# Unrestricted Casida equation with integer or fractional occupations

**Lecturer:** Small free oscillations of the spin densities in adiabatic time-dependent Kohn–Sham theory have frequencies fixed by a symmetric matrix. The premises, in atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$), are these.

1. The Kohn–Sham orbitals $\varphi_{p\sigma}$ are real and orthonormal, with energies $\epsilon_{p\sigma}$. Their occupations $0\le f_{p\sigma}\le 1$ stay fixed in time, finitely many are nonzero, and $N=\sum_{p\sigma}f_{p\sigma}$.
2. $E_{xc}$ depends on the spin densities $n_\uparrow,n_\downarrow$ alone and is twice differentiable. It is used adiabatically: the potential at time $t$ is its derivative at the densities of time $t$.
3. The perturbation $\delta v_\sigma(\mathbf r,t)$ is real, multiplicative and diagonal in spin. There is no spin–orbit coupling.
4. Within each spin, if two occupations differ, the orbital with the larger occupation has the strictly lower energy.

**Student:** With fractional occupations, which orbital is "occupied" and which is "virtual"?

**Lecturer:** The labels are relative. In a pair $(i,a)$ of spin $\sigma$, $i$ has the larger occupation. Define

$$\Delta f_{ia\sigma}=f_{i\sigma}-f_{a\sigma}>0,\qquad \Delta\epsilon_{ia\sigma}=\epsilon_{a\sigma}-\epsilon_{i\sigma}>0 .$$

Occupations 1, 1/2, 0 give three such pairs, with $\Delta f=1/2,\,1/2,\,1$.

## Linearised motion

**Lecturer:** Each orbital obeys $i\dot\psi_{p\sigma}=h_\sigma\psi_{p\sigma}$. With fixed occupations, $\gamma_\sigma=\sum_p f_{p\sigma}|\psi_{p\sigma}\rangle\langle\psi_{p\sigma}|$ therefore obeys $i\dot\gamma_\sigma=[h_\sigma,\gamma_\sigma]$. The unperturbed $h_\sigma$ and $\gamma_\sigma$ are both diagonal in the $\varphi_{p\sigma}$, so to first order

$$i\,\delta\dot\gamma_{pq\sigma}=(\epsilon_{p\sigma}-\epsilon_{q\sigma})\,\delta\gamma_{pq\sigma}+(f_{q\sigma}-f_{p\sigma})\,\delta h_{pq\sigma}.$$

**Student:** Why may I discard pairs with equal occupations? The perturbation can still connect them.

**Lecturer:** It can, but $\delta h_{pq\sigma}$ is multiplied by $f_{q\sigma}-f_{p\sigma}=0$. The remaining equation is homogeneous, and $\delta\gamma_{pq\sigma}$ starts at zero, so it stays zero. The case $p=q$ is included.

For a retained pair, $\gamma_\sigma$ is Hermitian, so we may write $\delta\gamma_{ai\sigma}=(q_{ia\sigma}+i\,p_{ia\sigma})/2$ and $\delta\gamma_{ia\sigma}=(q_{ia\sigma}-i\,p_{ia\sigma})/2$ with real $q,p$. The first-order equation becomes

$$\tfrac{i}{2}(\dot q+i\dot p)=\tfrac12\Delta\epsilon\,(q+ip)+\Delta f\,\delta h ,$$

with the index $ia\sigma$ on every symbol. Real orbitals and a real multiplicative potential make $\delta h$ real. The imaginary and real parts give

$$\dot q=\Delta\epsilon\,p,\qquad \dot p=-\Delta\epsilon\,q-2\Delta f\,\delta h .$$

Differentiating the first and inserting the second yields

$$\ddot q=-\Delta\epsilon^2 q-2\,\Delta f\,\Delta\epsilon\,\delta h .$$

**Student:** So the 2 isn't a spin factor?

**Lecturer:** No. It comes from adding the two conjugate elements, $q_{ia\sigma}=\delta\gamma_{ai\sigma}+\delta\gamma_{ia\sigma}$. Spin remains an explicit index.

## Feedback from the density

**Lecturer:** For real orbitals the same sum fixes the density change:

$$\delta n_\tau(\mathbf r)=\sum_{jb}\varphi_{j\tau}(\mathbf r)\varphi_{b\tau}(\mathbf r)\,q_{jb\tau}.$$

The Hartree potential responds to the total density, and the exchange-correlation potential responds through $f_{xc}^{\sigma\tau}(\mathbf r,\mathbf r')=\delta^2E_{xc}/\delta n_\sigma(\mathbf r)\delta n_\tau(\mathbf r')$. Hence

$$\delta h_{ia\sigma}=\delta v_{ia\sigma}+\sum_{jb\tau}K_{ia\sigma,jb\tau}\,q_{jb\tau},$$

$$K_{ia\sigma,jb\tau}=\iint\varphi_{i\sigma}\varphi_{a\sigma}(\mathbf r)\left[\frac{1}{|\mathbf r-\mathbf r'|}+f_{xc}^{\sigma\tau}(\mathbf r,\mathbf r')\right]\varphi_{j\tau}\varphi_{b\tau}(\mathbf r')\,d\mathbf r\,d\mathbf r' .$$

The second derivative is symmetric under exchange of its arguments, so $K$ is a real symmetric matrix.

**Student:** But $\Delta f\,\Delta\epsilon\,K$ isn't symmetric. The prefactor sits on one side.

**Lecturer:** Rescale the coordinates. Let $S$ be the diagonal matrix with entries $\sqrt{\Delta f\,\Delta\epsilon}$, which premise 4 makes real and nonzero, and set $q=Sy$. Dividing the equation of motion by $S$, which commutes with the diagonal $\Delta\epsilon^2$, gives

$$\ddot y=-\Omega\,y-2S\,\delta v,$$

$$\boxed{\Omega_{ia\sigma,jb\tau}=\delta_{ij}\delta_{ab}\delta_{\sigma\tau}\,\Delta\epsilon_{ia\sigma}^2+2\sqrt{\Delta f_{ia\sigma}\Delta\epsilon_{ia\sigma}}\;K_{ia\sigma,jb\tau}\sqrt{\Delta f_{jb\tau}\Delta\epsilon_{jb\tau}}}$$

After the perturbation ends, insert $y=F\cos\omega t$. The result is the Casida equation

$$\Omega F_I=\omega_I^2F_I .$$

Since $\Omega$ is real and symmetric, every $\omega_I^2$ is real and the $F_I$ can be chosen orthonormal. A positive $\omega_I^2$ gives an oscillation. A negative one gives exponentials in time, because then $\ddot y=|\omega_I^2|\,y$. From here on, all $\omega_I^2$ are taken to be positive.

## Oscillator strengths

**Student:** $K$ can shift the frequencies. Why should the total strength survive?

**Lecturer:** Apply a field $\mathcal E\cos\omega t$ along $x$, with $\omega\neq\omega_I$. An electron has charge $-1$, so $\delta v=x\,\mathcal E\cos\omega t$. Let $\mathbf x$ be the column of elements $x_{ia\sigma}=\langle\varphi_{i\sigma}|x|\varphi_{a\sigma}\rangle$. The part of $y$ that follows the field has component

$$F_I^{T}y=-\frac{2F_I^{T}S\mathbf x}{\omega_I^2-\omega^2}\,\mathcal E\cos\omega t .$$

The induced dipole is $-\mathbf x^{T}q=-\mathbf x^{T}Sy$. Dividing it by the field gives the polarisability

$$\alpha_{xx}(\omega)=\sum_I\frac{g_I}{\omega_I^2-\omega^2},\qquad g_I=2\,(F_I^{T}S\mathbf x)^2 .$$

This form defines the oscillator strength $g_I$ for the direction $x$. If the $F_I$ are complete, as they are for any finite matrix, then $\sum_IF_IF_I^{T}=1$ and

$$\sum_Ig_I=2\,\mathbf x^{T}S^2\mathbf x=\sum_{ia\sigma}2\,\Delta f_{ia\sigma}\,\Delta\epsilon_{ia\sigma}\,x_{ia\sigma}^2 .$$

$K$ has dropped out.

**Student:** That's a sum over Kohn–Sham pairs. Where does $N$ come from?

**Lecturer:** From a double commutator. By premise 2 the unperturbed Hamiltonian is $h_\sigma=-\tfrac12\nabla^2+v_\sigma(\mathbf r)$ with a multiplicative $v_\sigma$, which commutes with $x$. Then $[h_\sigma,x]=-\partial_x$ and $[x,[h_\sigma,x]]=1$. Take the expectation value in $\varphi_{p\sigma}$ and insert a complete set of orbitals:

$$1=2\langle x h_\sigma x\rangle-2\epsilon_{p\sigma}\langle x^2\rangle=\sum_q2(\epsilon_{q\sigma}-\epsilon_{p\sigma})\,x_{pq\sigma}^2 .$$

Multiply by $f_{p\sigma}$ and sum over $p$ and $\sigma$. The left side becomes $N$. On the right, the terms $(p,q)$ and $(q,p)$ combine to $2(f_{p\sigma}-f_{q\sigma})(\epsilon_{q\sigma}-\epsilon_{p\sigma})x_{pq\sigma}^2$. Equally occupied pairs cancel, and the rest is the sum above:

$$\sum_I g_I=N .$$

This holds for a complete orbital basis and complete $F_I$, with sums over a continuum read as integrals. The same argument holds for $y$ and $z$, so the average over directions also sums to $N$.

## A doublet radical

**Student:** Show me an open shell where the pairs really differ between the spins.

**Lecturer:** Take a model doublet radical in a deposition plasma, with three valence electrons in three orbitals per spin. The $\uparrow$ occupations are 1, 1, 0 and the $\downarrow$ occupations are 1, 0, 0. Orbitals 1 and 3 are even under a mirror plane, orbital 2 is odd, and $x$ is normal to the plane.

**Student:** Orbital 2 can pair with 1 or with 3, in either spin. That's four odd pairs.

**Lecturer:** Two of them drop out: $1,2$ in spin $\uparrow$, both full, and $2,3$ in spin $\downarrow$, both empty. What remains is $A=(2\to3,\uparrow)$ and $B=(1\to2,\downarrow)$, each with $\Delta f=1$. The pairs $1\to3$ are even. The spin densities are mirror-symmetric, and with a mirror-invariant $E_{xc}$ so is the kernel, hence $K$ doesn't mix even and odd pairs.

All parameters are assumed:

| Assumed quantity | Value |
|---|---|
| $\Delta\epsilon_A$ | 3.0 eV |
| $\Delta\epsilon_B$ | 4.0 eV |
| $K_{AA}$ | 0.5 eV |
| $K_{BB}$ | 0.6 eV |
| $K_{AB}$ | 0.4 eV |
| $x_A$ | 0.5 Å |
| $x_B$ | 0.4 Å |

The boxed formula gives $\Omega_{AA}=$ 12 eV², $\Omega_{BB}=$ 20.8 eV² and $\Omega_{AB}=$ 2.77 eV². The two roots follow from

$$\omega_\mp^2=\frac{\Omega_{AA}+\Omega_{BB}}2\mp\sqrt{\left(\frac{\Omega_{BB}-\Omega_{AA}}2\right)^2+\Omega_{AB}^2}.$$

The eigenvectors are $F_-=(\cos\theta,-\sin\theta)$ and $F_+=(\sin\theta,\cos\theta)$. Requiring $F_-^{T}\Omega F_+=0$ gives $\tan2\theta=2\Omega_{AB}/(\Omega_{BB}-\Omega_{AA})$, so $\theta=$ 16.1°. For the strengths, energies are converted to hartree and lengths to bohr.

| Root | $\hbar\omega$ (eV) | $g$ along $x$ | $g$ with $K_{AB}=0$ |
|---|---|---|---|
| lower | 3.35 | 0.0977 | 0.197 |
| upper | 4.65 | 0.267 | 0.168 |

**Student:** The coupling moved strength from the lower root to the upper one.

**Lecturer:** And it kept the sum, 0.365, as the cancellation of $K$ requires. Even pairs have $x_{ia\sigma}=0$, so this is the model's whole strength along $x$. It lies below $N=3$ because three orbitals per spin don't form a complete basis.

$K_{AB}$ is varied in the plot of the two strengths and their sum, with $\Delta\epsilon_A=$ 3.0 eV, $\Delta\epsilon_B=$ 4.0 eV, $K_{AA}=$ 0.5 eV, $K_{BB}=$ 0.6 eV, $x_A=$ 0.5 Å and $x_B=$ 0.4 Å held fixed. As the coupling grows from zero, the lower root loses strength and the upper root gains it, while the sum stays flat. The vertical line marks the coupling used in the table, 0.4 eV.

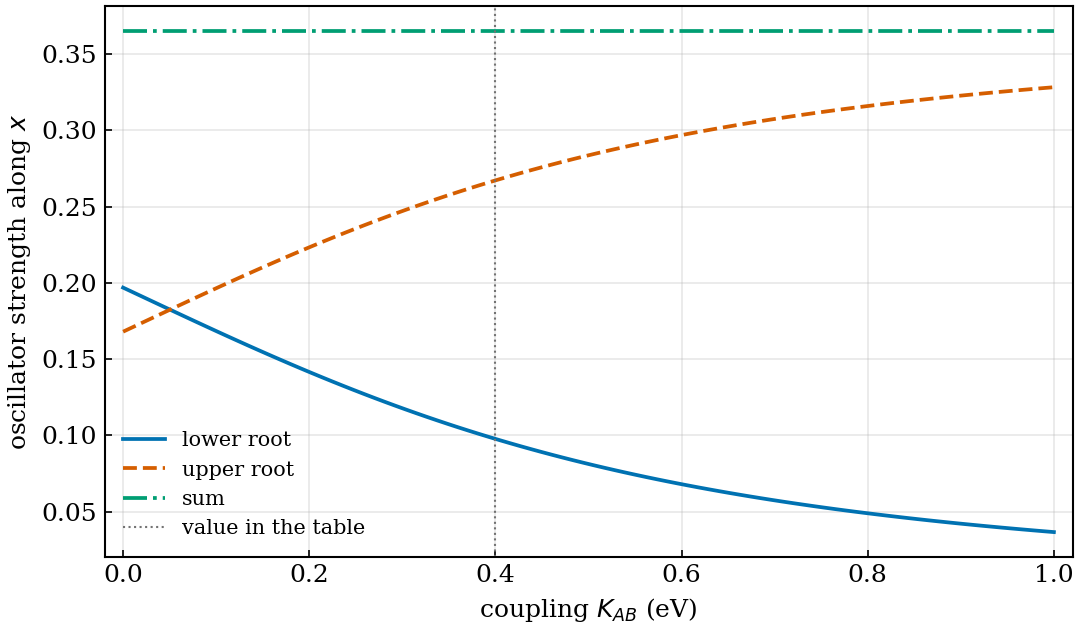

